# Hydrogen-budget limit of silicon and germanium hydride epitaxy

**The result.** A film grows from a hydride in repeated doses. Each dose restores the hydrogen coverage to $h$ atoms per surface atom. Between doses, hydrogen desorbs for a time $t$ by a first-order law with rate constant $k$. Each adsorbed molecule brings $s$ film atoms and leaves $q$ hydrogen atoms on the surface. The steady growth per cycle, in monolayers, is

$$g=\frac{s\,h}{q}\left(1-e^{-x}\right),\qquad x=kt .$$

One monolayer means one film atom per surface atom. The premises are that the areal density of surface atoms is the same in every cycle, that no hydrogen enters the film, and that no hydrogen desorbs during the dose. Later comments relax the last two.

**Beside "steady growth": the missing balance.** Let $\theta$ be the hydrogen coverage. From $d\theta/dt=-k\theta$ and $\theta(0)=h$, the surface loses $h(1-e^{-x})$ hydrogen atoms per surface atom. If $m$ molecules per surface atom adsorb in the next dose, they supply $qm$ hydrogen atoms. The coverage returns to $h$ when $qm=h(1-e^{-x})$, and the film gains $g=sm$. Hydrogen removal thus sets the number of molecules, and the ratio $s/q$ converts it into film.

**Beside "rate constant $k$": a factor of two.** Here $k$ refers to the loss of hydrogen atoms. If the desorption rate is written as $\kappa\theta$ molecules of H₂ per surface atom and time, each event removes two atoms, so $k=2\kappa$.

**Beside the formula: what dimensions can and cannot give.** The areal density of deposited atoms divided by that of surface atoms is $g$. The remaining dimensional quantities, $k$ and $t$, form the single group $x=kt$. Dimensional analysis therefore gives $g=F(x;h,s,q)$ and no more. The factor $s/q$ comes from the balance. The factor $h$ comes from the linearity of first-order desorption: doubling the initial coverage doubles the loss at every time.

A second-order law shows the difference. With $d\theta/dt=-k_2\theta^2$ and $z=k_2ht$, the same balance gives

$$g_2=\frac{sh}{q}\,\frac{z}{1+z}.$$

For small $z$ this is $(s/q)k_2h^2t(1-z+\dots)$, quadratic in $h$; for large $z$ it is $(sh/q)(1-1/z+\dots)$. Its crossover time $1/(k_2h)$ depends on coverage, whereas the first-order time $1/k$ does not. The plateau $sh/q$ is common to both laws.

## Comments on time

**Beside $1-e^{-kt}$: the two regimes.** For short intervals,

$$g=\frac{sh}{q}\,x\left(1-\frac{x}{2}+\dots\right)\qquad(x\ll1).$$

For $x\gg1$ the growth approaches the plateau $sh/q$, with the relative correction $-e^{-x}$. The short-time line and the plateau meet at $x=1$, where $g$ is $1-1/e$ of the plateau. The two sides are unequal. The linear law overestimates $g$ by a relative amount $\delta\approx x/2$, so a small tolerance $\delta$ confines it to $x\lesssim2\delta$. The plateau is reached within the same tolerance once $x\ge\ln(1/\delta)$.

**Beside "hydride": numbers for silicon from disilane.** For Si₂H₆ retaining all six hydrogen atoms, $s=2$ and $q=6$. Take an assumed restored coverage $h=$ 1; the plateau is then 0.333 monolayers. For the rate use a model $k=\nu e^{-E/k_BT}$ with assumed $E=$ 2.5 eV and assumed $\nu=$ 10¹⁵ s⁻¹. All kinetic numbers below belong to this model.

At 800 K the model gives $k=$ 0.178 s⁻¹. An interval of 10 s gives $x=$ 1.78 and $g=$ 0.277 monolayers. With $\delta=$ 0.1, the linear law serves up to 1.12 s, to leading order in $\delta$, and the plateau is reached within that tolerance after 12.9 s.

## Comments on temperature

**Beside "desorbs": where the crossover lies.** Setting $\nu te^{-E/k_BT}=1$, with $\nu t>1$, gives

$$T_*=\frac{E}{k_B\ln(\nu t)},\qquad \Delta=\frac{k_BT_*^2}{E}=\frac{T_*}{\ln(\nu t)} .$$

The meaning of $\Delta$ follows from writing $T=T_*+\vartheta$:

$$x=\exp\!\left[\frac{\vartheta/\Delta}{1+\vartheta/T_*}\right]
=\exp\!\left[\frac{\vartheta}{\Delta}\left(1-\frac{\vartheta}{T_*}+\dots\right)\right].$$

To leading order near the crossover, a rise of $\Delta$ multiplies $x$ by $e$. The model has $T_*=$ 787 K and $\Delta=$ 21.4 K. A tenfold longer interval moves the crossover to 741 K, because $1/T_*$ is linear in $\ln t$.

**Beside an Arrhenius plot: the slope departs from $E$.** At fixed $t$, differentiate $\ln g$ with respect to $-1/(k_BT)$:

$$E_{\rm app}=E\,\frac{x}{e^x-1}.$$

For small $x$ this is $E(1-x/2+\dots)$; for large $x$ it approaches $Exe^{-x}$. At the crossover it is $E/(e-1)$. A falling slope therefore follows from exhaustion of the surface hydrogen, with one unchanged desorption barrier.

The table uses the interval of 10 s. Its last column is the growth during a dose of 0.1 s, derived in the next section.

| $T$ (K) | $x$ | $g$ between doses (monolayers) | $E_{\rm app}$ (eV) | growth during dose (monolayers) |
|---:|---:|---:|---:|---:|
| 700 | 0.0100 | 0.00332 | 2.49 | 3.34 × 10⁻⁵ |
| 750 | 0.159 | 0.0489 | 2.31 | 5.29 × 10⁻⁴ |
| 775 | 0.553 | 0.142 | 1.87 | 0.00184 |
| 800 | 1.78 | 0.277 | 0.902 | 0.00594 |
| 825 | 5.34 | 0.332 | 0.0641 | 0.0178 |

In the third column, $g$ is the film whose hydrogen replaces the loss between doses.

## Comments on the dose

**Beside "each dose": hydrogen can also leave while the gas is on.** Suppose the dose restores $h$ at once and then holds it for a time $\tau$. Desorption during the dose removes $hk\tau$ hydrogen atoms per surface atom, and incoming molecules replace them. The cycle, of duration $t+\tau$, then yields

$$g_{\rm tot}=\frac{sh}{q}\left(1-e^{-kt}+k\tau\right).$$

The added term grows linearly with dose time, so it is not self-limiting. It equals the growth credited to the interval when $\tau=(1-e^{-kt})/k$. That crossover lies at $\tau\approx t(1-kt/2)$ for small $kt$ and tends to $1/k$ for large $kt$.

**Beside "limit": two ceilings.** For $k\tau\to0$ the ceiling per cycle is $sh/q$. The ceiling per unit time is different. Since $1-e^{-kt}\le kt$,

$$\frac{g_{\rm tot}}{t+\tau}\le\frac{shk}{q},$$

which is the growth rate under a continuous dose at coverage $h$. For small $kt$ the ratio of the two sides is $1-kt^2/[2(t+\tau)]+\dots$. At fixed $h$ and $k$, pulsing therefore does not raise the mean rate.

With an assumed monolayer height of 0.14 nm, a film of 10 nm at 800 K needs a nominal 252 cycles, or 42.5 minutes. The continuous-dose rate would give 20.1 minutes.

**Beside "temperature window": it has two edges.** Ask that the interval complete at least a fraction $1-\epsilon$ of the plateau, and that growth during the dose not exceed a fraction $\eta$ of it. These conditions read

$$\frac{\ln(1/\epsilon)}{t}\le k\le\frac{\eta}{\tau}.$$

A window exists if $t/\tau\ge\ln(1/\epsilon)/\eta$. In the Arrhenius model its edges are

$$T_{\rm low}=\frac{E}{k_B\ln[\nu t/\ln(1/\epsilon)]},\qquad
T_{\rm high}=\frac{E}{k_B\ln(\nu\tau/\eta)} .$$

For $\epsilon=$ 0.01 and $\eta=$ 0.1, the required ratio $t/\tau$ is 46.1, and the chosen ratio is 100. The window runs from 822 K to 840 K. The case at 800 K lies above the crossover $T_*$ but below this window.

Growth per cycle is plotted against temperature for the disilane model, with its two contributions and their sum, at fixed $h=$ 1, $t=$ 10 s and $\tau=$ 0.1 s. Between the marked edges of the window, the growth credited to the interval is almost flat, close to its plateau of 0.333 monolayers. The growth during the dose keeps rising, so the total does not level off above the window.

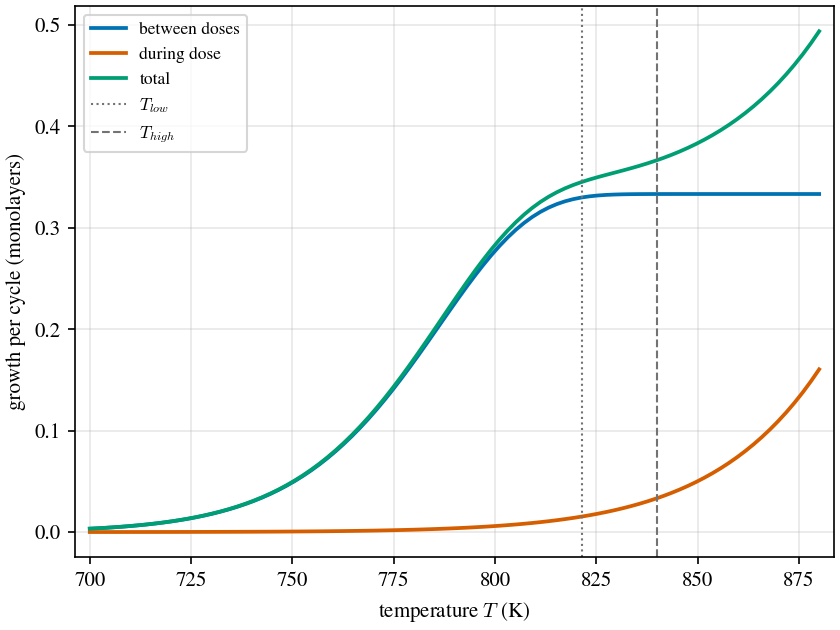

**Beside "restores": an incomplete dose.** Return to $k\tau\to0$, and let a dose fill a fraction $f$ of the missing hydrogen coverage, with $0<f\le1$. The coverages just after successive doses obey

$$\theta_{n+1}=fh+(1-f)e^{-x}\theta_n .$$

A deviation from the steady value shrinks by the factor $(1-f)e^{-x}$ per cycle. At the fixed point, the growth is

$$g_f=\frac{sh}{q}\,\frac{f(1-e^{-x})}{1-(1-f)e^{-x}} .$$

Three limits separate the causes:

- Nearly full doses, $1-f\ll1$: $g_f=g\,[1-(1-f)(1-e^{-x})+\dots]$.
- Weak doses, $f\ll e^x-1$: $g_f=(sh/q)f\,[1-f/(e^x-1)+\dots]$.
- Short intervals, $x\ll f$: $g_f=(sh/q)x\,[1-x(1/f-1/2)+\dots]$.

The last leading term does not contain $f$: hydrogen loss sets the growth, even with incomplete doses. Written as $g_f=(sh/q)f/[1+f/(e^x-1)]$, the growth is half the weak-dose value $(sh/q)f$ at $f=e^x-1$. Since $f\le1$, this point is accessible for $x\le\ln2$. In the silicon case at 800 K, $f=$ 0.9 gives 0.254 monolayers in place of 0.277.

## Comments on stoichiometry

**Beside "$h$": no hidden crossover.** At fixed $x$, $g$ is proportional to $h$ for small and large coverage alike, with no correction within first-order kinetics. The plateau reaches one monolayer at $h=q/s$, which is 3 for disilane retaining six hydrogen atoms.

**Beside "$s$": longer hydrides gain less and less.** For $X_nH_{2n+2}$, with $X$ silicon or germanium and all hydrogen retained, $s=n$ and $q=2n+2$. The plateau is

$$\frac{sh}{q}=\frac{h}{2}\left(1-\frac{1}{n+1}\right).$$

It starts at $h/4$ for $n=1$, is $h/3$ for $n=2$, and approaches $h/2$ with the leading relative correction $-1/n$. At equal $h$ and $x$, passing from one film atom per molecule to two raises growth by the factor $4/3$, not 2, because the hydrogen load rises too.

**Beside "$q$": average the hydrogen, not the growth.** If adsorption itself releases $r$ of the six hydrogen atoms, then $q=6-r$ and the growth is multiplied by $6/(6-r)=1+r/6+\dots$. As $q\to0$ the budget ceases to supply a finite bound. If a fraction $p$ of the adsorbed molecules retains $q_1$ atoms and the rest retain $q_2$, the balance contains

$$\bar q=pq_1+(1-p)q_2 .$$

The growth is $sh(1-e^{-x})/\bar q$. Averaging the two separate growths instead uses the mean of $1/q$, which is at least $1/\bar q$ because $1/q$ is convex for positive $q$.

**Beside "no hydrogen enters the film": the cost of dropping it.** Let each film atom bury $b$ hydrogen atoms. The balance becomes $qm=h(1-e^{-x})+bsm$, so for $bs<q$

$$g_b=\frac{sh(1-e^{-x})}{q-bs}=g\left(1+\frac{bs}{q}+\dots\right).$$

Burial opens a second exit for hydrogen and raises the growth. As $b$ approaches $q/s$, the film carries away the whole hydrogen load of each molecule, and the surface budget no longer supplies a finite bound.